Problem 1. A ladder inside the Dirac Hamiltonian

Lecturer: Take independent electrons of charge −e, with e > 0, moving in the xy plane without disorder, in a uniform magnetic field B > 0 along +z. With the kinetic momentum Π = p + eA and the Pauli matrices σ_x, σ_y, σ_z, let

H = v(τΠ_x σ_x + Π_y σ_y) + Δσ_z.

Here v > 0 is a velocity, τ = ±1 labels the valley, and Δ, called the mass, is an energy of either sign. For A = 0 the bands are ±√(Δ² + v²p²), with a gap 2|Δ|. Express H for τ = +1 through oscillator operators.

Solution

Student: I see no oscillator. Nothing in H is quadratic in the momentum.

Lecturer: The commutator supplies it. In the gauge A = (0, Bx, 0),

[Π_x, Π_y] = [p_x, eBx] = −iħeB.

Define a = (Π_x − iΠ_y)/√(2ħeB). Then [a, a†] = 2i[Π_x, Π_y]/(2ħeB) = 1, so there are states |n⟩, n = 0, 1, 2, …, with a|n⟩ = √n |n−1⟩ and a†|n⟩ = √(n+1) |n+1⟩. The off-diagonal entries of H are v(Π_x ∓ iΠ_y). Written row by row,

H = [[Δ, εa], [εa†, −Δ]], with ε = v√(2ħeB).

Student: The electron has two coordinates, and you have used one oscillator. Where is the other degree of freedom?

Lecturer: In p_y, which commutes with H and puts the oscillator's centre at x = −p_y/(eB). With period L along y, p_y comes in steps of h/L, so the centres are h/(eBL) apart. Each level therefore holds eB/h states per unit area.

Problem 2. The levels of one valley

Lecturer: Find all energies and eigenstates for τ = +1. Write a spinor as (upper component, lower component).

Solution

Lecturer: Since a lowers the index and a† raises it, try (u|n−1⟩, w|n⟩) with n ≥ 1. On the pair (u, w), H acts as the real matrix

[[Δ, ε√n], [ε√n, −Δ]].

Its characteristic equation is E² = Δ² + nε². Label the two levels (n, s), with s = ±. Their energies are sEₙ, where

Eₙ = √(Δ² + 2nħeBv²), n ≥ 1.

Choose u and w real, with u² + w² = 1. The Hellmann–Feynman theorem gives u² − w² = ⟨σ_z⟩ = ∂(sEₙ)/∂Δ = sΔ/Eₙ, so

u² = ½(1 + sΔ/Eₙ), w² = ½(1 − sΔ/Eₙ).

Student: Then I put n = 0 and get two more levels, at +Δ and −Δ.

Lecturer: There is no state |−1⟩, so the block for n = 0 is one-dimensional. It contains (0, |0⟩), and because a|0⟩ = 0 this state has energy −Δ. Call it the zeroth level, with n = 0, u = 0 and w = 1.

Student: Why not (|0⟩, 0) at +Δ?

Lecturer: H maps it to (Δ|0⟩, ε|1⟩), which is not a multiple of it. It belongs to the block n = 1. The blocks with n ≥ 1 and the zeroth level use each basis state once, so the spectrum is complete.

Problem 3. The other valley

Lecturer: Find the spectrum for τ = −1 without diagonalising again.

Solution

Student: The bands at zero field are symmetric about zero energy, and your spectrum is lopsided. What chooses −Δ over +Δ?

Lecturer: At our fixed field direction, the valley does. Conjugation by σ_y reverses σ_x and σ_z and leaves σ_y unchanged. For any vector potential, therefore,

σ_y H(τ = −1, Δ) σ_y = H(τ = +1, −Δ).

The energies ±Eₙ depend on Δ² and are shared by the valleys. The zeroth level changes sign and lies at

E = −τΔ.

It is at −Δ in one valley and at +Δ in the other. The two valleys together have a symmetric spectrum; a single valley with Δ ≠ 0 does not.

Problem 4. The selection rule

Lecturer: Add a weak electric field F = F₀(cos ωt, η sin ωt), with ω > 0 and η = ±1. For η = +1 it turns counterclockwise seen from +z, and for light travelling along +z, η is the helicity. In the dipole approximation we take F uniform in the plane and omit the wave's magnetic field. Find the transitions by which light is absorbed, to first order in the coupling.

Solution

Lecturer: The field is F = −∂A′/∂t, with A′ = (F₀/ω)(−sin ωt, η cos ωt). Since H is linear in Π, the perturbation for τ = +1 is

V = ev(A′_x σ_x + A′_y σ_y) = −i(evF₀/ω) σ_η exp(−iωt) + Hermitian conjugate,

where σ_η stands for σ₊ = (σ_x + iσ_y)/2 or σ₋ = (σ_x − iσ_y)/2. The term with exp(−iωt) causes absorption. Fermi's golden rule gives the rate from a filled state i to an empty state f as

(2π/ħ)(evF₀/ω)² S_η δ(E_f − E_i − ħω), with S_η = |⟨f|σ_η|i⟩|².

Call S_η the strength. Because V is uniform, it conserves p_y.

Student: But V contains neither a nor a†. How can it change n?

Lecturer: The two components of a spinor carry oscillator indices that differ by one. The matrix σ₊ moves the lower component into the upper place, and σ₋ does the reverse:

⟨f|σ₊|i⟩ = u_f w_i ⟨n_f − 1|n_i⟩,
⟨f|σ₋|i⟩ = w_f u_i ⟨n_f|n_i − 1⟩.

The oscillator states are orthonormal, so absorption requires

n_f = n_i + η.

There is no condition on s. If you number the levels by the signed integer m = sn, the rule reads |m| → |m| ± 1, with the sign set by the helicity.

Student: Surely the other valley reverses that sign.

Lecturer: The conjugation of Problem 3 holds for any vector potential, including A + A′. The other valley has the same rule, and its strengths follow on replacing Δ by −Δ.

Problem 5. Line positions and strengths

Lecturer: Keep τ = +1 and take zero temperature. Let the levels (n, −) be filled and the levels (n, +) empty. The zeroth level lies between these two sets, since E₁ > |Δ|; let it be either filled or empty. List the absorption lines.

Solution

Student: I expect lines at 2Eₙ, from each level to its mirror image.

Lecturer: That transition leaves n unchanged, so its matrix element vanishes. For each n ≥ 1, helicity +1 drives (n, −) → (n+1, +), and helicity −1 drives (n+1, −) → (n, +). Both absorb at

ħωₙ = Eₙ + Eₙ₊₁.

Inserting the weights u² and w² from Problem 2 gives

S₊ = ¼(1 + Δ/Eₙ)(1 + Δ/Eₙ₊₁),
S₋ = ¼(1 − Δ/Eₙ)(1 − Δ/Eₙ₊₁).

The two transitions have the same frequency and degeneracy, so the contrast between their absorption rates is

Dₙ = (S₊ − S₋)/(S₊ + S₋) = Δ(Eₙ + Eₙ₊₁)/(EₙEₙ₊₁ + Δ²).

Student: Then the lowest line should appear in both helicities too.

Lecturer: The Pauli principle blocks one of them. A filled zeroth level can start a transition but cannot receive an electron. It gives 0 → (1, +), with η = +1 and

ħω(filled) = E₁ + Δ, S₊ = ½(1 + Δ/E₁).

An empty zeroth level gives (1, −) → 0, with η = −1 and

ħω(empty) = E₁ − Δ, S₋ = ½(1 − Δ/E₁).

For Δ = 0 both energies equal ε, and Eₙ = ε√n. The massless interband lines then form one series,

ħωₙ = v√(2ħeB) (√n + √(n+1)), n = 0, 1, 2, …

They scale as √B and stand in the ratios 1 : (1 + √2) : (√2 + √3) and so on. For n ≥ 1 their contrast Dₙ vanishes.

Problem 6. A surface cone with a Zeeman mass

Lecturer: As a model of a Bi₂Se₃ surface state, assume a single cone in which σ is the electron's spin, with no term quadratic in momentum and no coupling to the bulk or to another surface:

H_s = v(Π_x σ_y − Π_y σ_x) + ½gμ_B Bσ_z.

Here μ_B is the Bohr magneton, g is a constant, and energy is measured from the Dirac point at zero field. Find the levels and the lines.

Solution

Student: The spin matrices are paired with the wrong momenta. Why should any of our results carry over?

Lecturer: Rotate the spin about z with U = diag(1, i). Then U†σ_y U = σ_x and U†σ_x U = −σ_y, so

U†H_s U = v(Π_x σ_x + Π_y σ_y) + Δσ_z, with Δ = ½gμ_B B.

This is the valley τ = +1 for any vector potential, so the levels, the selection rule and the strengths all carry over. In particular,

Eₙ = √((gμ_B B/2)² + 2nħeBv²).

The cone has one zeroth level. Its spin points along −z, and its energy is −gμ_B B/2.

Student: Then the opposite face of the crystal must be the other valley, with its zeroth level at +Δ.

Lecturer: Model that face by reversing the surface normal, which sends v to −v, with the same g and the same field. This reverses both kinetic terms, whereas changing τ reverses one. Conjugation by σ_z restores both signs and leaves Δσ_z unchanged. The opposite face therefore has its zeroth level at −Δ as well.

Problem 7. The spectrum of the Bi₂Se₃ model

Lecturer: Take B = 10 T, with the assumed model parameters v = 5.0 × 10⁵ m/s and g = 20. The results below belong to this model. Compute the lowest lines. Use the compiled bulk band gap of Bi₂Se₃, E_g = 0.3 eV (Park 2016), to bound the number of lines between levels inside that gap. Then show how to recover g and v from the spectrum.

Solution

Lecturer: The two energy scales are ε = 57.4 meV and Δ = 5.79 meV. The zeroth level lies 5.79 meV below the Dirac point, and

E₁ = 57.7 meV, E₂ = 81.3 meV, E₃ = 99.5 meV.

The formulas of Problem 5 give these lines, with the positions for g = 0 in brackets:

Zeroth level filled: 63.4 meV (57.4 meV), S₊ = 0.550.
Zeroth level empty: 51.9 meV (57.4 meV), S₋ = 0.450.
Line n = 1: 139.0 meV (138.5 meV), S₊ = 0.295, S₋ = 0.209.
Line n = 2: 180.9 meV (180.5 meV), S₊ = 0.283, S₋ = 0.219.

Student: Your ladder has no top, but the bulk gap is finite. The whole series cannot fit inside it.

Lecturer: Two levels inside the gap are less than E_g apart, so we need Eₙ + Eₙ₊₁ < E_g. Treat n as continuous and look for equality. Since Eₙ₊₁² − Eₙ² = ε², equality means Eₙ₊₁ − Eₙ = ε²/E_g, and hence 2Eₙ = E_g − ε²/E_g. Solving for n gives

n = [¼(E_g − ε²/E_g)² − Δ²]/ε² = 6.34.

The line energy increases with n, so lines beyond n = 6 cannot join two levels inside the gap. The condition is necessary; whether a given pair fits also depends on where the Dirac point lies in the gap, which the model leaves open.

Student: The mass moves the line n = 1 by just 0.50 meV. How can the spectrum tell me g, let alone its sign?

Lecturer: For n ≥ 1 the level shift is

Eₙ − ε√n = Δ²/(Eₙ + ε√n),

which is of second order in Δ and blind to its sign. The contrast is odd in Δ and begins at first order. Here D₁ = 0.170, and its sign is the sign of g.

The lines involving the zeroth level also move at first order. Compare the two fillings at the same field, holding v and g fixed. From E₁² − Δ² = ε²,

ħω(filled) − ħω(empty) = 2Δ = gμ_B B,
ħω(filled) × ħω(empty) = ε² = 2ħeBv².

Emptying the zeroth level thus switches the lowest line from helicity +1 to helicity −1 and lowers it by 11.6 meV. That difference returns g = 20, including its sign, and the product of the two line energies returns v = 5.0 × 10⁵ m/s.

The line energy ħω is plotted against g for the lowest lines, with B = 10 T and v = 5.0 × 10⁵ m/s held fixed. The lines n = 1 and n = 2 are even in g and nearly flat. The two lines involving the zeroth level cross at ε = 57.4 meV for g = 0 and separate by gμ_B B, so their order gives the sign of g and their distance its size.

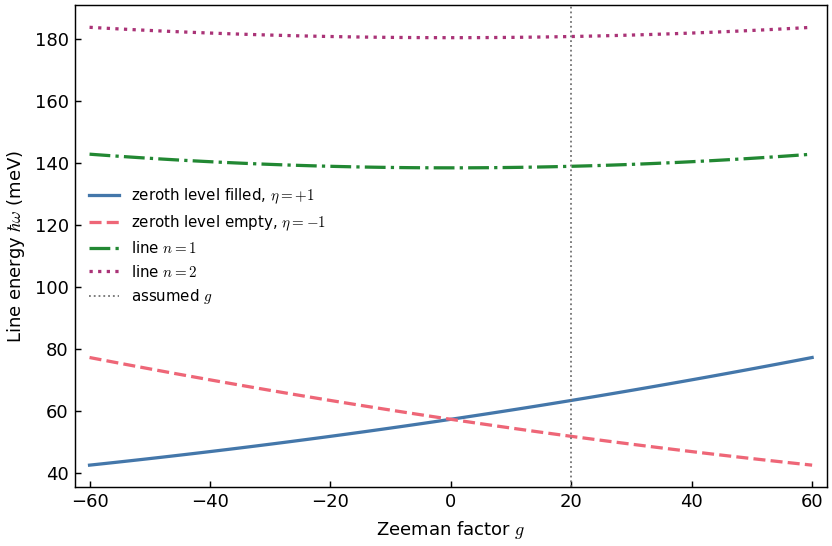

